# Constant mobility and the transadmittance of a saturated long channel

**Beside the result.** An n-channel transistor has channel length $L$, width $W$ and gate capacitance per area $C_{ox}$. Source and body are grounded, the gate is biased at the overdrive $V_{ov}=V_{GS}-V_T>0$, and a small signal $\delta V_G\,e^{j\omega t}$ is added. The transadmittance $y_m$ is the amplitude of the current into the drain divided by $\delta V_G$. For a saturated channel of constant mobility $\mu$ it is

$$y_m^{(0)}=g_0\,\frac{(2k/3)^{2/3}}{\Gamma(5/3)\,I_{2/3}(4k/3)},\tag{1}$$

$$g_0=\frac{W\mu C_{ox}V_{ov}}{L},\qquad \omega_0=\frac{\mu V_{ov}}{L^2},\qquad k=\sqrt{\frac{j\omega}{\omega_0}}.$$

Here $I_\nu$ is the modified Bessel function, and roots and powers take their principal values. The transconductance $g_m$ and the delay $\tau$ are defined by $y_m=g_m[1-j\omega\tau+O(\omega^2)]$. Equation (1) has $g_m=g_0$ and the delay $\tau_0=4/(15\omega_0)$. The comments below derive these statements together with what replaces them when the drift velocity is no longer proportional to the field.

**Beside "long channel": the premises that stay.** Let $x$ run from the source at $0$ to the drain end of the channel at $L$, and let $V(x,t)$ be the channel potential.

- The electron charge per area is $-C_{ox}U$, with $U=V_{ov}+\delta V_G\,e^{j\omega t}-V$, at every point up to $x=L$. The threshold $V_T$ does not depend on $V$.
- The current is a drift current. The electron speed $v$ is an instantaneous function of the local field, and the low-field mobility $\mu$ does not depend on the gate voltage.
- The length $L$ is fixed, $V=0$ at the source, and the drain current is the channel current at $x=L$. Series resistances, overlap capacitances and a drain extension are not part of $y_m$.

The field that drives electrons toward the drain has the magnitude $E=-\partial U/\partial x$. The current $i$, counted positive from drain to source, and the conservation of charge are given by

$$i=WC_{ox}Uv,\qquad WC_{ox}\frac{\partial U}{\partial t}=-\frac{\partial i}{\partial x}.\tag{2}$$

**Beside "$v=\mu E$": where the assumption enters.** Equations (2) need a law $v(E)$ to close them, and (1) rests on $v=\mu E$. In its place we assume the model law

$$v=\frac{\mu E}{1+\mu E/v_s},\tag{3}$$

with a limiting speed $v_s$. All corrections below belong to this law. Introduce the distance from the drain end $\xi=1-x/L$, the time $\theta=\omega_0t$, the charge $q=U/V_{ov}$ and the current $J=i/(g_0V_{ov})$. With $q_\xi=\partial q/\partial\xi$, equations (2) and (3) become

$$\frac{\partial q}{\partial\theta}=\frac{\partial J}{\partial\xi},\qquad J=\frac{q\,q_\xi}{1+\varepsilon q_\xi},\qquad \varepsilon=\frac{\mu V_{ov}}{v_sL}=\frac{\omega_0L}{v_s}.\tag{4}$$

The assumption of constant mobility is thus the statement $\varepsilon=0$.

**Beside "the charge vanishes at the drain": where it enters again.** Write $z(\xi)$ for the steady value of $q$ and $J_0$ for the steady current, which is uniform. Then $J_0=(z-\varepsilon J_0)z_\xi$. Integration from the drain end, where $z$ has some value $\eta$, to the source, where $z=1$, gives

$$J_0=\frac{1-\eta^2}{2[1+\varepsilon(1-\eta)]}.$$

Raising the drain voltage lowers $\eta$, and the current reaches its maximum when $\eta=\varepsilon J_0$. This defines saturation. Since $v/v_s=\varepsilon J/q$, it means that the electrons leave the channel with the speed $v_s$. We take the same condition, $q=\varepsilon J$ at $\xi=0$, to hold at every instant under the signal. For $\varepsilon=0$ it reduces to pinch-off, $q=0$.

With $\eta=\varepsilon J_0$ the steady state is

$$J_0=\frac{(1-\eta)^2}{2},\qquad z=\eta+(1-\eta)\sqrt{\xi},\qquad \varepsilon=\frac{2\eta}{(1-\eta)^2}.\tag{5}$$

Solving the last relation for the charge left at the drain end gives

$$\eta=\frac{\sqrt{1+2\varepsilon}-1}{\sqrt{1+2\varepsilon}+1}=\frac{\varepsilon}{2}+O(\varepsilon^2),\tag{6}$$

so that $0\le\eta<1$. The potential at that end is $(1-\eta)V_{ov}$.

**Beside the steady profile: which order to expect.** For constant mobility $z=\sqrt\xi$, and hence $\mu E/v_s=\varepsilon/(2\sqrt\xi)$. The speed $\mu E$ exceeds $v_s$ on the stretch $\xi<\varepsilon^2/4$, whose length is of second order in $\varepsilon$. Law (3), however, slows the electrons along the whole channel, and the channel average of $\mu E/v_s$ is $\varepsilon$. The correction therefore has to be sought at first order.

**Beside the small-signal equation.** Put $q=z+\delta q\,e^{j\omega t}$ and $J=J_0+\delta J\,e^{j\omega t}$. Linearising $J(1+\varepsilon q_\xi)=q\,q_\xi$ and the continuity equation, with $\varepsilon J_0=\eta$, gives

$$(1+\varepsilon z_\xi)\,\delta J=\frac{dP}{d\xi},\qquad k^2\,\delta q=\frac{d\,\delta J}{d\xi},\qquad P=(z-\eta)\,\delta q.$$

Now use the steady charge $z$ itself as the coordinate. Because $z_\xi=J_0/(z-\eta)$, the factor $1+\varepsilon z_\xi$ equals $z/(z-\eta)$, and the pair becomes

$$\frac{dP}{dz}=\frac{z\,\delta J}{J_0},\qquad \frac{d\,\delta J}{dz}=\frac{k^2P}{J_0}.\tag{7}$$

Eliminating $P$ leaves Airy's equation on the interval $\eta\le z\le1$:

$$\frac{d^2\delta J}{dz^2}=4\Lambda z\,\delta J,\qquad \Lambda=\frac{k^2}{4J_0^2}=\frac{k^2}{(1-\eta)^4}.\tag{8}$$

The velocity law has left the form of this equation unchanged. It has changed the coefficient and moved the drain end from $z=0$ to $z=\eta$.

Equation (8) has no singular point, so $\delta J$ is finite at the drain end. The saturation condition $\delta q=\varepsilon\,\delta J$ makes $\delta q$ finite there too. Hence $P(\eta)=0$, and by (7) the slope $d\,\delta J/dz$ vanishes at $z=\eta$. At the source $\delta q$ has the value $\delta q_S=\delta V_G/V_{ov}$, so that $P(1)=(1-\eta)\,\delta q_S$.

Let $\varphi(z)$ solve (8) with $\varphi(\eta)=1$ and $\varphi'(\eta)=0$, a prime denoting $d/dz$. Then $\delta J=\delta J_D\,\varphi$, where $\delta J_D$ is the scaled drain signal. The second of equations (7), taken at the source, gives

$$y_m=g_0\frac{\delta J_D}{\delta q_S}=g_0\,\frac{k^2(1-\eta)}{J_0\,\varphi'(1)}.\tag{9}$$

**Beside the Bessel function.** Define

$$F_\nu(X)=\sum_{n=0}^{\infty}\frac{\Gamma(\nu)}{\Gamma(\nu+n)\,n!}\left(\frac{4X}{9}\right)^n=\Gamma(\nu)\left(\frac{2\sqrt X}{3}\right)^{1-\nu}I_{\nu-1}\!\left(\frac{4\sqrt X}{3}\right).$$

Term-by-term differentiation shows that $A=F_{2/3}(\Lambda z^3)$ and $B=zF_{4/3}(\Lambda z^3)$ solve (8), with

$$A'=2\Lambda z^2F_{5/3}(\Lambda z^3),\qquad B'=F_{1/3}(\Lambda z^3).$$

Their Wronskian $AB'-A'B$ is constant, and equals $1$ by its value at $z=0$. The solution with the required drain values is therefore $\varphi=B'(\eta)A(z)-A'(\eta)B(z)$. Inserting it in (9) gives

$$y_m=\frac{g_0\,(1-\eta)^3}{F_{1/3}(\Lambda\eta^3)\,F_{5/3}(\Lambda)-\eta^2F_{5/3}(\Lambda\eta^3)\,F_{1/3}(\Lambda)}.\tag{10}$$

Under the stated premises this holds for any $\varepsilon$ and any frequency. At $\eta=0$ it is $g_0/F_{5/3}(k^2)$, which is (1). The expansion $F_{5/3}(X)=1+4X/15+X^2/45+\dots$ then gives $\tau_0=4/(15\omega_0)$.

**Beside (10): the first correction.** At fixed $k$, the factor $F_{1/3}(\Lambda\eta^3)$ differs from $1$ at order $\eta^3$, and the second term of the denominator is of order $\eta^2$. Consequently

$$y_m=\frac{g_0\,(1-\eta)^3}{F_{5/3}\!\left(k^2/(1-\eta)^4\right)}\,\bigl[1+O(\eta^2)\bigr].\tag{11}$$

This is (1) with two rescaled constants. By (6), to first order in $\varepsilon$ they are

$$g_0\;\to\;g_0\left(1-\tfrac32\varepsilon\right),\qquad \omega_0\;\to\;\frac{\omega_0}{1+2\varepsilon}.$$

If the transconductance and $\omega_0$ are treated as adjustable, a frequency response of the shape (1) therefore does not establish that the mobility is constant: the first-order effect of (3) is absorbed in those two constants.

To obtain the correction as a single term, take the logarithm of (11) and use the identity $d(\zeta^{-\nu}I_\nu)/d\zeta=\zeta^{-\nu}I_{\nu+1}$ with $\zeta=4k/3$ and $\nu=2/3$. The result is

$$\ln\frac{y_m}{y_m^{(0)}}=-\varepsilon\,C(k)+O(\varepsilon^2),\qquad C(k)=\frac32+\frac{4k}{3}\,\frac{I_{5/3}(4k/3)}{I_{2/3}(4k/3)}.\tag{12}$$

Thus $\varepsilon\,\mathrm{Re}\,C$ is the drop in the logarithm of the magnitude, and $\varepsilon\,\mathrm{Im}\,C$ is the added phase lag in radians. At low frequency $C=\tfrac32+\tfrac{8}{15}k^2+O(k^4)$. Since $\varepsilon/\omega_0=L/v_s$, the delay to first order is

$$\tau\simeq\tau_0(1+2\varepsilon)=\frac{4}{15\,\omega_0}+\frac{8}{15}\,\frac{L}{v_s}.\tag{13}$$

The added delay in (13) contains neither the mobility nor the overdrive.

**Beside (13): what the first correction leaves out.** With $F_{1/3}(X)=1+4X/3+\dots$, the denominator of (10) is

$$1-\eta^2+\tfrac{4}{15}\Lambda\,(1-5\eta^2+5\eta^3-\eta^5)+O(\Lambda^2).$$

The polynomial in brackets factors as $(1-\eta)^3(1+3\eta+\eta^2)$, so that

$$g_m=g_0\,\frac{(1-\eta)^2}{1+\eta},\qquad \tau=\tau_0\,\frac{1+3\eta+\eta^2}{(1-\eta)^2(1+\eta)}.\tag{14}$$

This $g_m$ equals the derivative of the steady current $g_0V_{ov}J_0$ with respect to $V_{ov}$. Using $\varepsilon=2\eta/(1-\eta)^2$, the delay can be rearranged as

$$\tau-\tau_0=\frac{L}{v_s}\left[\frac{8}{15}-\frac{2}{15}\,\frac{\eta(2+\eta)}{1+\eta}\right].\tag{15}$$

The fraction $\eta(2+\eta)/(1+\eta)$ equals $1+\eta-1/(1+\eta)$ and rises monotonically from $0$ to $3/2$ as $\eta$ goes from $0$ to $1$. For every $\varepsilon>0$ the added delay therefore lies between $L/(3v_s)$ and $8L/(15v_s)$. The first correction is its upper bound.

**Beside "the drain's share of the charge is $x/L$".** This weight also rests on constant mobility. Take $w=(1-z^2)/(1-\eta^2)$, which is $0$ at the source and $1$ at the drain end. Multiply $k^2\delta q=d\,\delta J/d\xi$ by $w$, integrate by parts and use the first of equations (7):

$$\delta J_D=\frac{g_m}{g_0}\,\delta q_S-k^2\int_0^1w\,\delta q\,d\xi.$$

The drain current is the undelayed term minus the rate of change of a weighted channel charge. By (5) the weight is

$$w=\frac{x}{L}-\frac{2\eta}{1+\eta}\sqrt\xi\,\bigl(1-\sqrt\xi\bigr),$$

which is $x/L$ for $\eta=0$ and smaller inside the channel for $\eta>0$. At zero frequency $\delta J$ is uniform, and (7) gives $\delta q=\delta q_S(z+\eta)/(1+\eta)$. Inserting this charge in the integral reproduces the delay (14). Inserting the same charge but keeping the weight $x/L$ would give $\tau_0(1+19\varepsilon/8)$ at first order, in place of (13). Both the charge and its weight have to be corrected.

**Beside the numbers: a high-voltage transistor.** Take a channel of length 5 µm at a frequency of 500 MHz and an overdrive of 2 V. For this model device assume a mobility of 400 cm²/(V s) and a limiting speed of 10⁷ cm/s. The values below are those of the model's channel, without a drain extension.

The frequency scale $\omega_0$ is 3.20 × 10⁹ s⁻¹, so that $\omega/\omega_0$ is 0.982. The time $L/v_s$ is 50 ps, the parameter $\varepsilon$ is 0.160, and $\eta$ is 0.0693. The channel saturates at a drain-end potential of 1.86 V. The real and imaginary parts of $C$ are 1.55 and 0.516. By (12), the first correction lowers the magnitude by 2.15 dB and adds a lag of 4.73 degrees. The full expression (10) gives 1.91 dB and 4.55 degrees.

The last column of the table is the modulus of the difference from (10), divided by the modulus of (10).

| Expression | Magnitude of $y_m/g_0$ | Phase (degrees) | Deviation (%) |
|---|---|---|---|
| Constant mobility, (1) | 0.987 | -14.9 | 26 |
| First correction, (12) | 0.770 | -19.7 | 2.8 |
| Rescaled constants, (11) | 0.788 | -19.8 | 0.81 |
| Full expression, (10) | 0.793 | -19.5 | 0 |

Most of the loss of magnitude is already present at zero frequency, where $g_m/g_0$ is 0.810. Measured against its own $g_m$, the magnitude falls from 0.987 for constant mobility to 0.978 with law (3). Replacing $g_0$ in (1) by the corrected $g_m$ thus removes most of the error in magnitude, but it leaves the whole error in phase.

The delay is 83.3 ps for constant mobility. The first correction adds 26.7 ps, or 32 %, and (14) gives a total of 109 ps. The second table follows the delay as the overdrive changes, with the channel kept in saturation.

| $V_{ov}$ (V) | $\varepsilon$ | $\tau_0$ (ps) | $\tau-\tau_0$ from (13) (ps) | $\tau-\tau_0$ from (15) (ps) |
|---|---|---|---|---|
| 1 | 0.080 | 167 | 26.7 | 26.2 |
| 2 | 0.16 | 83.3 | 26.7 | 25.8 |
| 5 | 0.40 | 33.3 | 26.7 | 24.8 |
| 10 | 0.80 | 16.7 | 26.7 | 23.8 |

The first correction equals $\tau_0$ at $\varepsilon=1/2$, which is an overdrive $v_sL/(2\mu)$ of 6.25 V. At 10 V it overstates the added delay by 12 %, and the added delay itself is larger than $\tau_0$. Raising the overdrive lowers $\tau_0$ in proportion to $1/V_{ov}$, but by (15) the delay of this model channel stays above $L/(3v_s)$, which is 16.7 ps.

The plot below shows the delay of the saturated channel against the overdrive, with $L$ = 5 µm, $\mu$ = 400 cm²/(V s) and $v_s$ = 10⁷ cm/s held fixed. On the logarithmic axes $\tau_0$ is a straight line that falls through $L/(3v_s)$, whereas the full delay (14) bends away from that line and stays above the bound. The first-order delay (13) lies above (14) throughout and is still close to it at $\varepsilon=1/2$, where constant mobility accounts for only about half of the delay.

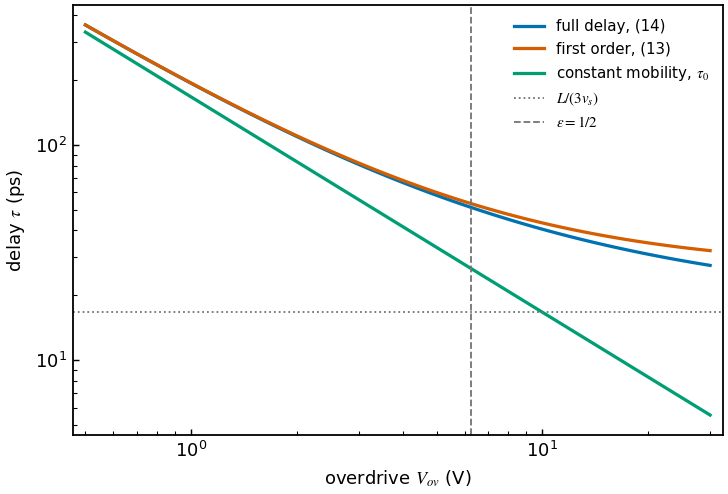

